## Crossover from boron growth to boron removal in BX₃–H₂ gas

### Premises and conventions

A gas made from a boron trihalide BX₃ and hydrogen is brought to equilibrium at temperature $T$ in contact with solid boron. The derivation rests on these premises:

1. The gas is an ideal mixture of BX₃, BHX₂, HX and H₂. No other gas species is included.
2. The solid is pure boron with activity 1. It takes up neither X nor H.
3. The feed contains BX₃ and H₂ alone, so it brings three X atoms for each B atom.
4. All of the feed reaches equilibrium, and no element is lost from the gas except boron to the solid.

Pressures are divided by the standard pressure $p^\circ = 1$ bar. The reduced equilibrium pressures are

$$
t=\frac{p(\mathrm{BX_3})}{p^\circ},\qquad d=\frac{p(\mathrm{BHX_2})}{p^\circ},\qquad x=\frac{p(\mathrm{HX})}{p^\circ},\qquad h=\frac{p(\mathrm{H_2})}{p^\circ}.
$$

Two independent reactions connect the species:

$$
\mathrm{BX_3+\tfrac32 H_2 = B(s)+3HX},\qquad K=\frac{x^3}{t\,h^{3/2}}, \tag{1}
$$

$$
\mathrm{BX_3+H_2 = BHX_2+HX},\qquad L=\frac{d\,x}{t\,h}. \tag{2}
$$

Both $K$ and $L$ are dimensionless and depend on temperature alone. Reaction (1) deposits boron. Reaction (2) holds boron in the gas as BHX₂ and also produces HX, which opposes deposition.

Amounts are counted per volume $V$ of equilibrated gas and are expressed as reduced pressures. An amount $n$ of any substance, solid boron included, is represented by $nRT/(Vp^\circ)$. In this measure $b_0$ is the BX₃ fed, $h_0$ is the H₂ fed, and $s$ is the boron deposited. A positive $s$ means growth. A negative $s$ means that the gas has taken boron from a solid already present.

### The deposit from the element balances

The boron fed is found in BX₃, in BHX₂ and in the deposit:

$$
b_0=t+d+s. \tag{3}
$$

The halogen fed, three atoms per BX₃, is found in three gases:

$$
3b_0=3t+2d+x. \tag{4}
$$

Subtracting (4) from three times (3) gives $0=d+3s-x$, and hence

$$
s=\frac{x-d}{3}. \tag{5}
$$

The deposit is therefore set by the difference between the pressures of HX and BHX₂. Growth requires $x>d$, and the crossover $s=0$ lies at

$$
p(\mathrm{HX})=p(\mathrm{BHX_2}). \tag{6}
$$

The hydrogen balance, $2h_0=2h+x+d$, fixes the hydrogen that must be fed to obtain a chosen $h$:

$$
h_0=h+\frac{x+d}{2}. \tag{7}
$$

It places no further condition on $s$.

### The crossover pressure

Take reaction (1) twice and subtract reaction (2) three times. The three H₂ molecules on each side cancel, which leaves

$$
\mathrm{3\,BHX_2 = 2\,B(s)+BX_3+3\,HX}. \tag{8}
$$

Its equilibrium constant is $K^2/L^3$. Inserting (1) and (2) confirms this:

$$
\frac{K^2}{L^3}=\frac{x^6}{t^2h^3}\,\frac{t^3h^3}{d^3x^3}=t\left(\frac{x}{d}\right)^3. \tag{9}
$$

At the crossover $x=d$, so the ratio in brackets is 1. The equilibrium pressure of BX₃ at which growth stops is

$$
\boxed{\,p_\mathrm{c}(\mathrm{BX_3})=\frac{K^2}{L^3}\,p^\circ\,},\qquad t_\mathrm{c}=\frac{K^2}{L^3}. \tag{10}
$$

The hydrogen pressure is absent for two reasons. Reaction (8) contains no H₂, and the composition of the feed makes the remaining two gas pressures equal at the crossover.

With $\Delta G_1^\circ=-RT\ln K$ and $\Delta G_2^\circ=-RT\ln L$ for reactions (1) and (2), the same result reads

$$
p_\mathrm{c}(\mathrm{BX_3})=p^\circ\exp\!\left(\frac{3\Delta G_2^\circ-2\Delta G_1^\circ}{RT}\right). \tag{11}
$$

A less stable BHX₂ has a larger $\Delta G_2^\circ$ and moves the crossover to higher pressure.

### The side on which boron grows

The direction of the change at $t_\mathrm{c}$ follows from (9), which can be written as

$$
\frac{d}{x}=\left(\frac{t}{t_\mathrm{c}}\right)^{1/3}\equiv y. \tag{12}
$$

By (5), $s=x(1-y)/3$. Thus $s$ is positive for $t<t_\mathrm{c}$ and negative for $t>t_\mathrm{c}$. Above the crossover, the gas made from the feed removes boron from a boron surface.

The same boundary decides whether boron can appear on an inert surface. Let the gas first reach equilibrium in reaction (2) alone, without solid boron, and mark its pressures with a tilde. Since $s=0$, equation (5) gives $\tilde d=\tilde x$, and (2) gives $\tilde x^2=L\tilde t\tilde h$. The boron activity $a_\mathrm{B}$ that this gas would sustain follows from reaction (1), with the activity of the solid retained:

$$
a_\mathrm{B}=\frac{K\,\tilde t\,\tilde h^{3/2}}{\tilde x^3}
=\frac{K\,\tilde t\,\tilde h^{3/2}}{(L\tilde t\tilde h)^{3/2}}
=\frac{K}{L^{3/2}\tilde t^{1/2}}
=\left(\frac{t_\mathrm{c}}{\tilde t}\right)^{1/2}. \tag{13}
$$

If $\tilde t<t_\mathrm{c}$, then $a_\mathrm{B}>1$ and the Gibbs energy of deposition, $-RT\ln a_\mathrm{B}$, is negative, so equilibrium requires a deposit. If $\tilde t\ge t_\mathrm{c}$, then $a_\mathrm{B}\le1$ and forming the solid does not lower the free energy. At fixed $T$ and $V$ the Helmholtz energy of an ideal gas mixture and a pure solid is a convex function of the amounts. A state that no small allowed change can improve is then a global minimum, and the gas remains without a deposit.

### The deposit at fixed hydrogen pressure

The size of the deposit requires $x$ and $d$ separately. Equation (1) gives

$$
x=(Kt)^{1/3}h^{1/2}. \tag{14}
$$

From (12) and (10), $t^{1/3}=y\,t_\mathrm{c}^{1/3}=y\,K^{2/3}/L$. Substitution in (14) yields

$$
x=q\,y,\qquad d=xy=q\,y^2,\qquad q=\frac{K}{L}\,h^{1/2}. \tag{15}
$$

The deposit (5) becomes

$$
s=\frac{q}{3}\,y(1-y)
=\frac{K h^{1/2}}{3L}\left[\left(\frac{t}{t_\mathrm{c}}\right)^{1/3}-\left(\frac{t}{t_\mathrm{c}}\right)^{2/3}\right]. \tag{16}
$$

Hydrogen enters as the common factor $h^{1/2}$. It scales the deposit but moves neither the zero nor the maximum on the axis of equilibrium BX₃ pressure.

At fixed $h$,

$$
\frac{\partial s}{\partial y}=\frac{q}{3}(1-2y),\qquad \frac{\partial^2 s}{\partial y^2}=-\frac{2q}{3}<0. \tag{17}
$$

The maximum lies at $y=\tfrac12$. Because $t=t_\mathrm{c}y^3$ increases steadily with $y$, this is also the maximum with respect to $t$:

$$
\boxed{\,p_\mathrm{max}(\mathrm{BX_3})=\frac18\,p_\mathrm{c}(\mathrm{BX_3})=\frac{K^2}{8L^3}\,p^\circ\,},\qquad
s_\mathrm{max}=\frac{q}{12}=\frac{K h^{1/2}}{12L}. \tag{18}
$$

The fraction one-eighth is the cube of one-half: the deposit is a parabola in the cube root of the BX₃ pressure, with zeros at $y=0$ and $y=1$. In moles per volume of equilibrated gas, the largest deposit is $s_\mathrm{max}p^\circ/(RT)$.

### Feed pressure and yield

The pressures in (10) and (18) belong to the equilibrated gas. The corresponding feed follows from (3) and (7). At the crossover $s=0$ and $x=d=q$, so

$$
b_{0,\mathrm{c}}=t_\mathrm{c}+q,\qquad h_{0,\mathrm{c}}=h+q. \tag{19}
$$

Since $q$ is proportional to $h^{1/2}$, the BX₃ feed pressure at the crossover does depend on hydrogen. The hydrogen-independent quantity is the pressure of BX₃ that remains after reaction.

The yield $\eta=s/b_0$ is the fraction of the boron fed that is deposited. With (3), (15) and (16),

$$
b_0=t_\mathrm{c}y^3+q y^2+\frac q3\,y(1-y)
=\frac{q y}{3}\left(1+2y+\frac{3t_\mathrm{c}}{q}\,y^2\right). \tag{20}
$$

Because $t_\mathrm{c}/q=K/(L^2h^{1/2})$, division of (16) by (20) gives

$$
\eta=\frac{1-y}{1+2y+3\left[K/(L^2h^{1/2})\right]y^2}. \tag{21}
$$

For $0<y<1$ the numerator falls and the denominator rises as $y$ increases. The yield therefore falls steadily with the BX₃ pressure, from 1 in the limit $y\to0$ to 0 at the crossover. At the maximum of the deposit, $y=\tfrac12$ gives

$$
\eta_\mathrm{max\,deposit}=\frac{2}{8+3\left[K/(L^2h^{1/2})\right]}<\frac14. \tag{22}
$$

The largest deposit per volume of equilibrated gas is thus obtained with less than a quarter of the boron fed. Raising $h$ at this point increases both the deposit and the yield.

### Numerical illustration: a model of BCl₃ in H₂

Consider X = Cl at 1200 K. The standard reaction Gibbs energies are assumed model parameters: $\Delta G_1^\circ$ = 32 kJ/mol for reaction (1) and $\Delta G_2^\circ$ = 20 kJ/mol for reaction (2). The numbers below are results of this model. The equilibrium constants are

$K=\exp(-\Delta G_1^\circ/RT)$ = 0.0405 and $L=\exp(-\Delta G_2^\circ/RT)$ = 0.135.

Equation (10) places the crossover at an equilibrium BCl₃ pressure of 0.670 bar. Equation (18) places the largest deposit at 0.0837 bar. Both values hold for each of the two equilibrium hydrogen pressures in the table. The other quantities change with hydrogen through $q$.

| Quantity | $p(\mathrm{H_2})$ = 0.25 bar | $p(\mathrm{H_2})$ = 1 bar |
|---|---|---|
| Crossover: $p(\mathrm{HCl})=p(\mathrm{BHCl_2})$, bar | 0.150 | 0.300 |
| Crossover: BCl₃ feed pressure, bar | 0.820 | 0.970 |
| Largest deposit: $p(\mathrm{HCl})$, bar | 0.0751 | 0.150 |
| Largest deposit: $p(\mathrm{BHCl_2})$, bar | 0.0375 | 0.0751 |
| Largest deposit: boron per volume of gas, mol/m³ | 0.125 | 0.251 |
| Largest deposit: yield of boron, % | 9.36 | 13.6 |

The hydrogen pressure is four times as large in the last column, so $q$ and the largest deposit are twice as large, as the factor $h^{1/2}$ requires. The assumed energies enter the crossover through (11): raising $\Delta G_2^\circ$ by 1 kJ/mol at fixed $\Delta G_1^\circ$ multiplies both characteristic BCl₃ pressures by 1.35.

The deposit peaks at the same equilibrium BCl₃ pressure for both hydrogen pressures and changes sign at the same crossover; more hydrogen only stretches the curve vertically. Plotted is (16), converted to moles of boron per volume of equilibrated gas, against the equilibrium BCl₃ pressure on a logarithmic axis. The temperature is fixed at 1200 K, the reaction energies are those assumed above, and $p(\mathrm{H_2})$ is held at 0.25 bar or 1 bar along each curve.

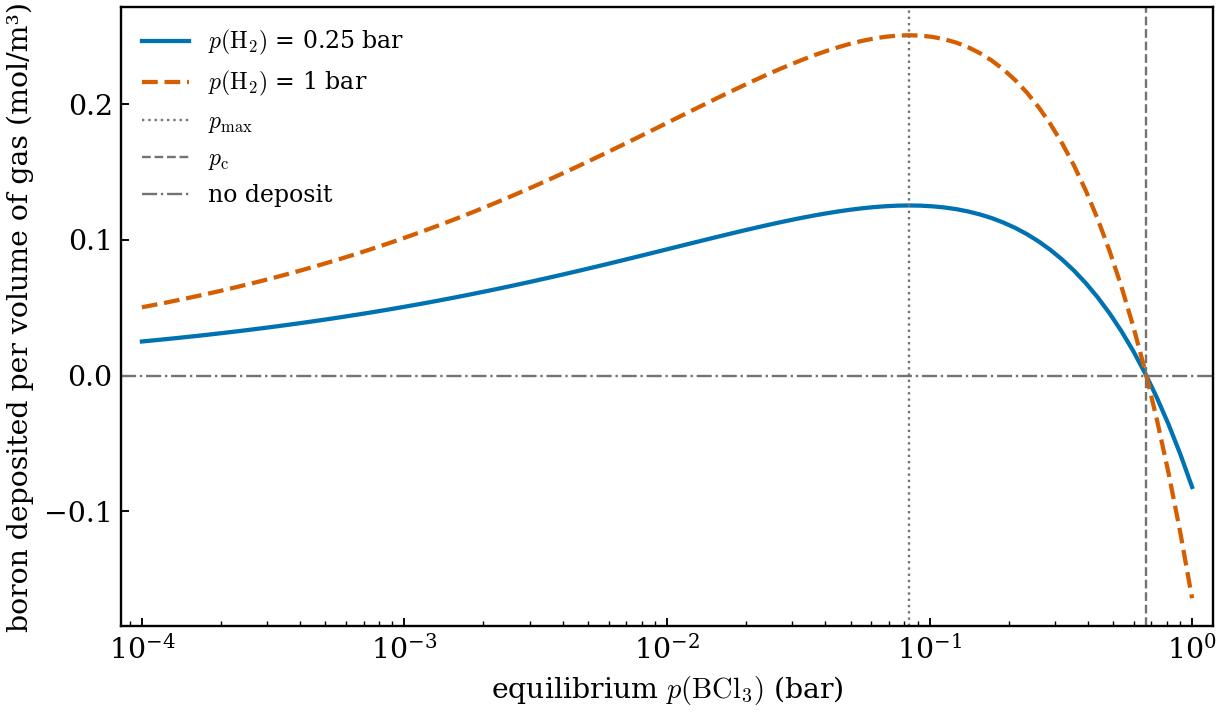

